# Film conductivity with coupled surface and grain-boundary scattering

A metal film carries current parallel to its surfaces and is crossed by grain boundaries. Boundaries shorten the distance over which an electron keeps the memory of a surface collision, so the two mechanisms enter the conductivity through one coupled expression. This page derives it from the Boltzmann equation.

## Result

Let $d$ be the film thickness, $\lambda$ the bulk mean free path, $k=d/\lambda$, and $p$ the fraction of electrons reflected specularly at each surface. Let $\alpha$ be the boundary parameter defined in step 1. With

$$H(t,\phi)=1+\frac{\alpha}{\cos\phi\,\sqrt{1-1/t^2}},$$

the ratio of bulk resistivity $\rho_0$ to film resistivity $\rho$ is

$$\frac{\rho_0}{\rho}=G(\alpha)-\Lambda,$$

$$\Lambda=\frac{6(1-p)}{\pi k}\int_0^{\pi/2}\!d\phi\int_1^\infty\!dt\;\frac{\cos^2\phi}{H^2}\left(\frac1{t^3}-\frac1{t^5}\right)\frac{1-e^{-ktH}}{1-p\,e^{-ktH}},$$

$$G(\alpha)=3\left[\frac13-\frac{\alpha}{2}+\alpha^2-\alpha^3\ln\!\left(1+\frac1\alpha\right)\right].$$

$G$ is the ratio for boundary scattering alone, and $\Lambda$ is the part of the conductivity ratio lost at the surfaces.

## Premises and conventions

1. **Electrons.** The band is parabolic with mass $m$, and the electrons are degenerate. Transport therefore takes place on a spherical Fermi surface with speed $v_F$. The electron charge is $-e$, with $e>0$.
2. **Geometry.** The film fills $0<z<d$ and is unbounded in $x$ and $y$. A weak, uniform field $\mathcal E$ points along $x$. Terms of second order in $\mathcal E$ are dropped.
3. **Background scattering.** Phonons and point defects are described by an isotropic relaxation time $\tau$, with $\lambda=v_F\tau$.
4. **Boundaries.** Each boundary is a plane normal to $x$ that runs through the full thickness. It is represented by the potential $S\,\delta(x-x_n)$. The positions $x_n$ are independent and uniformly distributed, with mean spacing $D$, which is identified with the grain size. Scattering by boundaries is taken to second order in $S$ for every direction of motion.
5. **Surfaces.** Both surfaces have the same $p$, independent of angle, with $0\le p\le1$. The fraction $1-p$ is re-emitted with a distribution that depends on energy but not on direction.
6. **Motion across the film.** It is semiclassical: position $z$ and velocity $v_z$ are both specified, and there are no quantized subbands.

The wavevector is $\mathbf q$, since $k$ denotes $d/\lambda$. Direction cosines are $c_x=v_x/v_F$ and $c_z=v_z/v_F$.

## Step 1: the rate of boundary scattering

Take $N$ boundaries on a length $L$ with periodic boundary conditions, so that $D=L/N$. The potential depends on $x$ alone, hence $q_y$ and $q_z$ are conserved. Energy conservation then leaves one scattered state, $q_x\to-q_x$. The matrix element is

$$\langle -q_x|V|q_x\rangle=\frac{S}{L}\sum_{n=1}^{N}e^{2iq_xx_n}.$$

Its squared modulus contains $N$ diagonal terms, each equal to $S^2/L^2$. The off-diagonal terms contain averages of $e^{2iq_xx}$ over $0<x<L$. These vanish because $q_x$ is a nonzero multiple of $2\pi/L$. The averaged square is therefore $NS^2/L^2$.

Fermi's golden rule requires a sum over final states, $\sum_{q_x'}\to(L/2\pi)\int dq_x'$. The energy delta function contributes $1/(\hbar|v_x|)$ at $q_x'=-q_x$. The reflection rate is

$$W=\frac{2\pi}{\hbar}\,\frac{NS^2}{L^2}\,\frac{L}{2\pi}\,\frac1{\hbar|v_x|}=\frac{S^2}{\hbar^2D\,|v_x|}.$$

The strength $S$ can be replaced by a reflection probability. Let $R$ be the probability that one boundary reflects an electron arriving at normal incidence with speed $v_F$, and let $b=S/(\hbar v_F)$. With reflected amplitude $r$ and transmitted amplitude $s$, continuity of the wavefunction and the jump in its derivative give

$$1+r=s,\qquad i s-i(1-r)=2b\,s.$$

Eliminating $r$ gives $s=1/(1+ib)$ and $r=-ib/(1+ib)$. Hence

$$R=|r|^2=\frac{b^2}{1+b^2},\qquad \frac{R}{1-R}=b^2=\frac{S^2}{\hbar^2v_F^2}.$$

Inserting this in the rate yields

$$W=\frac{v_F}{D}\,\frac{R}{1-R}\,\frac1{|c_x|}.$$

## Step 2: one relaxation rate for each direction

Write the distribution as $f=f_0(\varepsilon)+g$. The collision term is

$$\left(\frac{\partial f}{\partial t}\right)_{\rm coll}=-\frac g\tau-W\,[\,g(v_x)-g(-v_x)\,].$$

The field term in the Boltzmann equation is odd in $v_x$. The rate $W$ is even in $v_x$, and the surfaces treat $v_x$ and $-v_x$ alike. We therefore seek a solution with $g(-v_x)=-g(v_x)$. For such a solution the bracket equals $2g$: a reflection removes an electron from one side of the distribution and adds it to the other. The total relaxation rate is

$$\frac1\tau+2W=\frac H\tau,\qquad H=1+\frac{\alpha}{|c_x|},\qquad \boxed{\alpha=\frac{2\lambda}{D}\,\frac{R}{1-R}}$$

**Convention for the reflection coefficient.** The factor 2 belongs to the definition of $R$ as the probability for a single boundary. If the same $\alpha$ is written as $(\lambda/D)\,\mathcal R/(1-\mathcal R)$, then $\mathcal R/(1-\mathcal R)=2R/(1-R)$, which gives $\mathcal R=2R/(1+R)$. The film formula depends on $\alpha$ and is the same in both notations.

## Step 3: the Boltzmann equation across the film

In the steady state, to first order in $\mathcal E$,

$$v_z\frac{\partial g}{\partial z}+\frac H\tau\,g=e\mathcal E v_x\frac{\partial f_0}{\partial\varepsilon}.$$

The right-hand side does not depend on $z$. Far from any surface the solution is

$$g_\infty=\frac{e\mathcal E\tau v_x}{H}\,\frac{\partial f_0}{\partial\varepsilon}.$$

The homogeneous equation adds an exponential in $z$. For electrons moving up ($v_z>0$) and down ($v_z<0$), write

$$g_+=g_\infty\left[1-A_+e^{-zH/(\tau|v_z|)}\right],\qquad g_-=g_\infty\left[1-A_-e^{-(d-z)H/(\tau|v_z|)}\right].$$

Each exponential starts at the surface that the electrons have just left.

## Step 4: boundary conditions at the surfaces

At $z=0$ the outgoing distribution is $p\,g_-$ plus a diffuse part $(1-p)\,a(\varepsilon)$. No particles cross the surface, so at each energy the diffuse outflow equals $1-p$ times the incident flow. The incident flow carried by $g$ is an integral of $|v_z|\,g_-$ over directions. It vanishes because $g_-$ is odd in $v_x$. Therefore $a=0$ for $p<1$, and for $p=1$ there is no diffuse part. The same argument holds at $z=d$, so

$$g_+(0)=p\,g_-(0),\qquad g_-(d)=p\,g_+(d).$$

Let $X=e^{-dH/(\tau|v_z|)}$ be the attenuation over one full crossing. The two conditions become

$$A_+=1-p+pXA_-,\qquad A_-=1-p+pXA_+.$$

Subtracting them gives $(A_+-A_-)(1+pX)=0$, hence $A_+=A_-=A$. Either equation then yields

$$A=\frac{1-p}{1-pX}.$$

The denominator sums the repeated specular reflections: $1/(1-pX)=1+pX+p^2X^2+\dots$, where each further term contains one more reflection and one more crossing.

## Step 5: average over the thickness

The measured film conductivity follows from the current density averaged over $z$. For either sign of $v_z$,

$$\frac1d\int_0^d e^{-zH/(\tau|v_z|)}\,dz=\frac{\tau|v_z|}{dH}\,(1-X).$$

With $t=1/|c_z|$ we have $\tau|v_z|/d=1/(kt)$ and $X=e^{-ktH}$. The averaged distribution is

$$\bar g=g_\infty\left[1-\frac{1-p}{ktH}\,\frac{1-X}{1-pX}\right].$$

## Step 6: the conductivity as an average over directions

Including spin, the mean current density is

$$\bar j=-2e\int\frac{d^3q}{(2\pi)^3}\,v_x\,\bar g.$$

For degenerate electrons $-\partial f_0/\partial\varepsilon$ acts as a delta function at the Fermi energy. The integral then reduces to an average over directions, written $\langle\cdots\rangle$. In the bulk without boundaries the integrand is proportional to $c_x^2$, and $\langle c_x^2\rangle=1/3$. All other factors cancel in the ratio to the bulk conductivity:

$$\frac{\rho_0}{\rho}=3\left\langle\frac{c_x^2}{H}\right\rangle-\frac{3(1-p)}{k}\left\langle\frac{c_x^2}{tH^2}\,\frac{1-X}{1-pX}\right\rangle.$$

The factor $H^{-2}$ in the second term has two sources. One power of $1/H$ is the reduced response $g_\infty$. The other is the reduced depth to which a surface disturbs the distribution.

**First term.** It depends on $c=|c_x|$ alone. Taking $x$ as polar axis, $c$ is uniformly distributed between 0 and 1. Since $c^2/H=c^3/(c+\alpha)$,

$$3\left\langle\frac{c_x^2}{H}\right\rangle=3\int_0^1\frac{c^3}{c+\alpha}\,dc=3\int_0^1\left[c^2-\alpha c+\alpha^2-\frac{\alpha^3}{c+\alpha}\right]dc=G(\alpha).$$

The last integral supplies the logarithm $\ln[(1+\alpha)/\alpha]$.

**Second term.** Take $z$ as polar axis, with $c_z=\cos\theta$ and $c_x=\sin\theta\cos\phi$. The integrand is even in $c_x$, $c_y$ and $c_z$, so one octant suffices:

$$\langle F\rangle=\frac2\pi\int_0^{\pi/2}d\phi\int_0^{\pi/2}\sin\theta\,d\theta\;F.$$

This gives the angular form

$$\Lambda=\frac{6(1-p)}{\pi k}\int_0^{\pi/2}\!d\phi\int_0^{\pi/2}\!d\theta\;\frac{\cos^2\phi\,\sin^3\theta\cos\theta}{H^2}\,\frac{1-X}{1-pX},$$

with $H=1+\alpha/(\sin\theta\cos\phi)$ and $X=e^{-kH/\cos\theta}$.

Now substitute $t=1/\cos\theta$. Then $\sin\theta\,d\theta=dt/t^2$ in magnitude, with $t$ running from 1 to $\infty$, and $\sin^2\theta=1-1/t^2$. The angular weight becomes

$$\sin^3\theta\cos\theta\,d\theta=\left(1-\frac1{t^2}\right)\frac1t\,\frac{dt}{t^2}=\left(\frac1{t^3}-\frac1{t^5}\right)dt.$$

This is the stated result.

## Consequences

**Specular surfaces.** For $p=1$ the prefactor of $\Lambda$ vanishes and $\rho_0/\rho=G(\alpha)$. A specular surface reverses $v_z$ and leaves the current along $x$ unchanged.

**No boundaries.** For $\alpha=0$ we have $H=1$ and $G=1$. The integral over $\phi$ gives $\pi/4$, and the Fuchs expression for a film without boundaries remains:

$$\Phi=1-\Lambda_0,\qquad\Lambda_0=\frac{3(1-p)}{2k}\int_1^\infty\left(\frac1{t^3}-\frac1{t^5}\right)\frac{1-e^{-kt}}{1-p\,e^{-kt}}\,dt.$$

**Boundaries reduce the surface loss.** Put $u=ktH$. At fixed direction and thickness, the integrand of $\Lambda$ is proportional to

$$\frac1u\cdot\frac{1-e^{-u}}{u}\cdot\frac1{1-p\,e^{-u}}.$$

All three factors are positive. The first decreases with $u$. So does the second, which equals $\int_0^1e^{-uy}dy$. The third does not increase. Raising $\alpha$ raises $u$ in every direction, so for $p<1$ and $\alpha>0$ we have $\Lambda<\Lambda_0$, and

$$\frac{\rho_0}{\rho}>G+\Phi-1.$$

The conductivity exceeds the value found by subtracting two independently calculated losses.

**Thick films.** Since $t\ge1$ and $H\ge1$, we have $X\le e^{-k}$. The fraction $(1-X)/(1-pX)$ therefore lies between $1-e^{-k}$ and 1. Consequently $\Lambda$ lies between $1-e^{-k}$ and 1 times $(1-p)\,C(\alpha)/k$, where

$$C(\alpha)=3\left\langle\frac{c_x^2|c_z|}{H^2}\right\rangle=\frac6\pi\int_0^1\frac{c^4\sqrt{1-c^2}}{(c+\alpha)^2}\,dc.$$

The second form uses $x$ as polar axis, for which the azimuthal mean of $|c_z|$ is $(2/\pi)\sqrt{1-c^2}$. Expanding the resistivity to first order in $1/k$,

$$\frac{\rho}{\rho_0}=\frac1G+\frac{C}{G^2}\,(1-p)\,\frac{\lambda}{d}+\dots$$

Without boundaries $C/G^2=3/8$. For $\alpha\to\infty$, $C\to3/(16\alpha^2)$ and $G\to3/(4\alpha)$, so $C/G^2\to1/3$. The resistivity added by the surfaces thus depends on the boundaries, and simple addition of the two resistivity increments does not reproduce the coupled result.

The expansion to first order in $1/k$ contains the surface coefficients $C$ for the conductivity loss and $C/G^2$ for the added resistivity, plotted here against $\alpha$; neither depends on $p$ or $d$. As boundary scattering grows, $C$ falls towards zero, while $C/G^2$ only moves from near 3/8 to near 1/3.

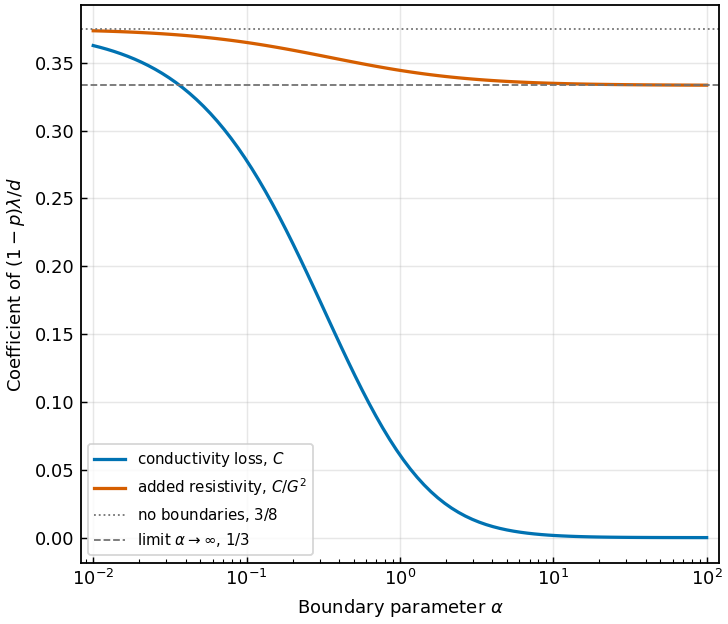

## Numerical illustration

Take the dimensions of a 20 nm tungsten film with 15 nm grains. The metal is represented by a model with assumed parameters: mean free path $\lambda=$ 16 nm, single-boundary reflection probability $R=$ 0.2, and specular fraction $p=$ 0.3. The results below belong to this model and are not measured properties of tungsten.

The two dimensionless inputs are

- $k=d/\lambda=$ 1.25
- $\alpha=(2\lambda/D)\,R/(1-R)=$ 0.533

In the alternative notation of step 2, the same $\alpha$ corresponds to $\mathcal R=$ 0.333.

The closed form gives $G=$ 0.573. Numerical integration of the angular form gives a surface loss $\Lambda=$ 0.0635. Without boundaries the loss would be $\Lambda_0=$ 0.194. The three cases compare as follows.

| Scattering added to the bulk | $\rho_0/\rho$ | $\rho/\rho_0$ |
|---|---|---|
| Surfaces alone | 0.806 | 1.24 |
| Boundaries alone | 0.573 | 1.75 |
| Both, coupled | 0.509 | 1.96 |

Adding the two separate resistivity increments to the bulk value would give $\rho/\rho_0=1/\Phi+1/G-1=$ 1.99. This differs from the coupled value by 1.1 percent of the latter. The model film therefore has 1.96 times the resistivity of its bulk metal.